QUESTION: Random barriers for hydrogen in an amorphous gate oxide: which average of the jump rate gives D?

I model hydrogen in an amorphous oxide film as single atoms hopping between sites of equal energy, with saddle energies drawn from a Gaussian. The first jumps give me a²⟨w⟩, a chain gives a²/⟨1/w⟩, and an effective-medium formula gives a third value. Which one is D? Is there a tiny case that can be solved completely?

ANSWER

Each average answers a different question. a²⟨w⟩ is the initial slope and an upper bound on the long-time D. a²/⟨1/w⟩ is a lower bound, and in a chain it is the long-time D itself. The effective medium gives an estimate between them. Two alternating rates are enough to show both limits.

Conventions

Sites lie on a chain, or on a square or simple cubic lattice, with spacing a and Z = 2, 4 or 6 neighbours. Each bond has a rate w > 0, the same in both directions. D refers to one axis: D(t) = ½ d⟨x²⟩/dt, and D without an argument is the long-time limit. The atoms do not interact.

The smallest model

Let the bonds of a chain alternate between rates u and v. Label a site ε = +1 if u is on its right and ε = −1 if v is on its right. Every jump reverses ε. Start at x = 0 and count the jumps:

d⟨x²⟩/dt = a²(u + v) + 2a(u − v)⟨xε⟩
d⟨xε⟩/dt = −2(u + v)⟨xε⟩ − a(u − v)

The second equation, with ⟨xε⟩ = 0 at t = 0, gives

⟨xε⟩ = −[a(u − v)/(2(u + v))] [1 − exp(−2(u + v)t)].

Insert this in the first equation and halve it:

D(t) = a² { 2uv/(u + v) + [(u − v)²/(2(u + v))] exp(−2(u + v)t) }

At t = 0 this is a²(u + v)/2 = a²⟨w⟩. At long times it is 2a²uv/(u + v) = a²/⟨1/w⟩. The difference comes from the correlation ⟨xε⟩: an atom that has just crossed a fast bond still has that bond behind it and tends to jump back.

The general bounds

Take a periodic sample with N sites and let ⟨…⟩ average over its N bonds along x. Equal site energies make the equilibrium occupation uniform. Treat occupation as voltage, w as conductance and atom flux as current. By Fick's law, a mean occupation drop g per step along x drives a mean flux j = (D/a²)g per x bond. The dissipated power is Njg.

1. Upper bound. By Dirichlet's principle, the true occupation profile minimises Σ w(drop)² at given mean drop. The trial profile with drop g on every x bond gives N⟨w⟩g². Hence D ≤ a²⟨w⟩.

2. Lower bound. By Thomson's principle, the true flow minimises Σ (flux)²/w among flows that conserve atoms at each site and have mean j along x. The trial flow with j on every x bond gives Nj²⟨1/w⟩, while the true power is Nj²a²/D. Hence D ≥ a²/⟨1/w⟩.

In a chain, conservation forces the same flux through every bond. The trial flow is then the true flow, and D = a²/⟨1/w⟩ for any sequence of rates. The two-rate chain is the case with two bonds per period.

The upper bound can also be reached. On a square lattice, let all x bonds within a row share one rate, u or v in alternate rows. Left and right jumps are then equally likely at every site, so no correlation builds up. With a uniformly random starting site, D(t) = a²⟨w⟩ at all times.

The effective medium

Now let all bonds be drawn independently from one distribution. Replace the network by a uniform one with rate w_m, and put one bond of rate w back into it.

If the drop g on that bond stayed unchanged, a flux (w_m − w)g would be left over at its upstream end and missing at its downstream end. This flux must cross through the bond w in parallel with the rest of the medium.

To find the conductance of the rest, inject a current i at one node of the uniform network. By symmetry i/Z enters each bond. Withdrawing i at a neighbour adds another i/Z in the connecting bond, so its drop is 2i/(Zw_m). The conductance between neighbours is therefore Zw_m/2, of which (Z/2 − 1)w_m belongs to the rest. The extra drop is

δ = g(w_m − w)/(w + (Z/2 − 1)w_m).

The approximation demands that δ vanish on average:

⟨(w − w_m)/(w + (Z/2 − 1)w_m)⟩ = 0, with D ≈ a²w_m.

For Z = 2 this gives w_m = 1/⟨1/w⟩, the chain result again. For Z > 2 the averaged function is concave in w and convex in 1/w, so Jensen's inequality places w_m between 1/⟨1/w⟩ and ⟨w⟩.

Gaussian saddles, with numbers

Write w = ν exp(−E/k_BT), with E Gaussian of mean E₀ and standard deviation σ. Define w̄ = ν exp(−E₀/k_BT) and s = σ/k_BT. Then

⟨w⟩ = w̄ exp(s²/2) and 1/⟨1/w⟩ = w̄ exp(−s²/2).

The two-rate model with the same mean and variance of E has equally many barriers E₀ − σ and E₀ + σ, so u = w̄eˢ and v = w̄e⁻ˢ. Its averages are

⟨w⟩ = w̄ cosh s and 1/⟨1/w⟩ = w̄/cosh s.

If these two rates are instead placed at random on a simple cubic lattice (Z = 6), the effective-medium condition is a quadratic equation with the positive root

w_m = w̄ [cosh s + √(cosh² s + 8)]/4.

For a model oxide at 600 K, I assume E₀ = 0.8 eV, σ = 0.08 eV, ν = 10¹³ s⁻¹ and a = 0.3 nm. Then s = 1.55 and a²w̄ = 1.72 × 10⁻⁹ cm²/s. In units of a²w̄:

Initial slope, upper bound: two rates 2.46; Gaussian 3.31
Effective medium, Z = 6: two rates 1.55; Gaussian 1.34
Long-time chain, lower bound: two rates 0.407; Gaussian 0.302

The Gaussian value in the middle line is the numerical root of the condition. In the alternating chain, the excess of D(t) over its final value decays with the time constant 1/(2(u + v)) = 53.4 ns.

The series of cosh s and exp(s²/2) agree through s² and first differ at s⁴, where the Gaussian coefficient is 1/8 instead of 1/24. The tails of the Gaussian therefore push its two bounds further apart.

The diffusion coefficient in units of a²w̄ is plotted on a logarithmic scale against σ, for Gaussian saddles at a fixed temperature of 600 K. The three values nearly coincide for a narrow distribution and separate as σ grows, with the effective medium always between the bounds. At the model oxide's σ = 0.08 eV, marked by the vertical line, the bounds differ by a factor of 11.

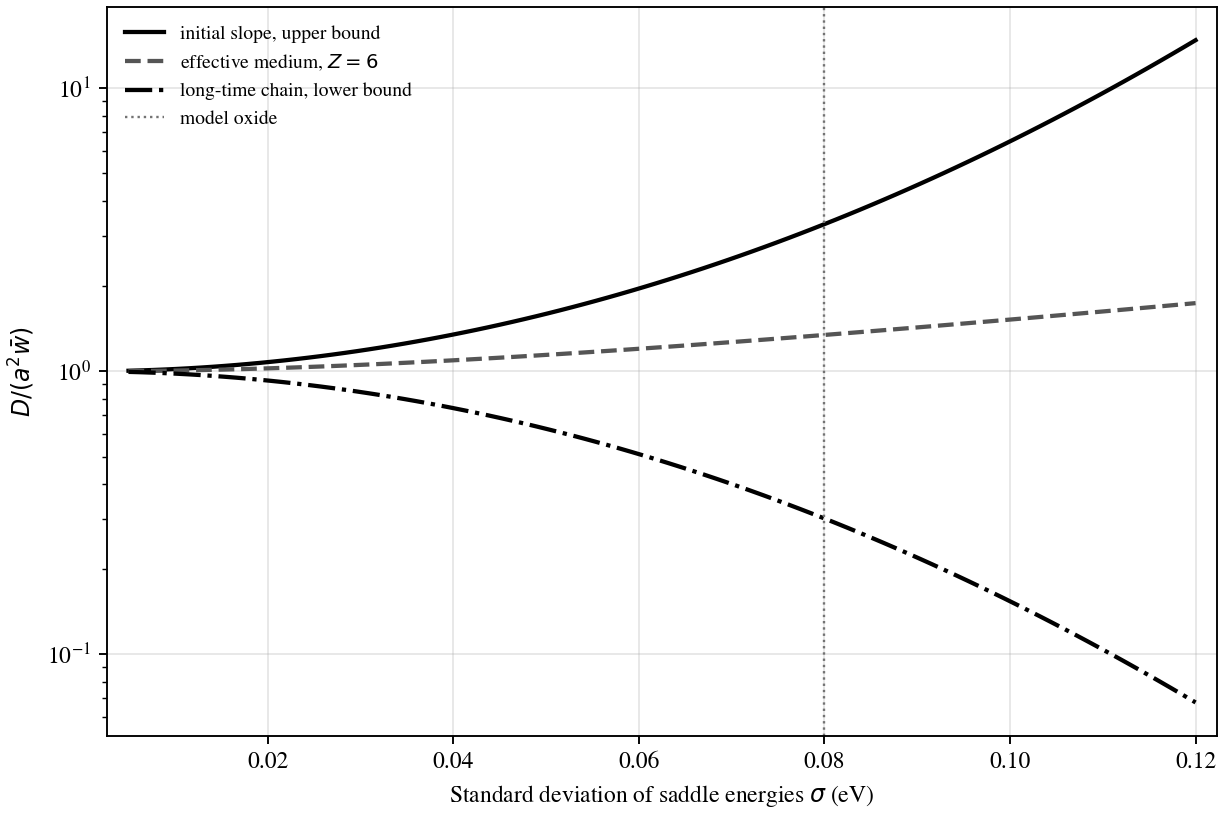

If some bonds are closed

Let a fraction p of the bonds have rate w₀ and the rest have rate zero, as the limit of vanishing rates. For Z > 2 the condition becomes

p(w₀ − w_m)/(w₀ + (Z/2 − 1)w_m) = (1 − p)/(Z/2 − 1).

With D₀ = a²w₀, its solution is

D/D₀ = (p − 2/Z)/(1 − 2/Z) for 2/Z ≤ p ≤ 1.

For Z = 6 and p = 0.6 this gives 0.400, below the upper bound p. The lower bound is zero, because ⟨1/w⟩ diverges.

The smallest model shows the chain's case directly. Setting v = 0 leaves isolated pairs of sites, and D(t) = (a²u/2) exp(−2ut). The initial slope is pD₀ with p = ½, and the long-time D is zero.

So which one is D?

For a long chain with your Gaussian barriers, use a²/⟨1/w⟩, here 5.18 × 10⁻¹⁰ cm²/s. For the simple cubic model, the long-time D lies between that value and 5.68 × 10⁻⁹ cm²/s, and the effective medium estimates it as 2.31 × 10⁻⁹ cm²/s.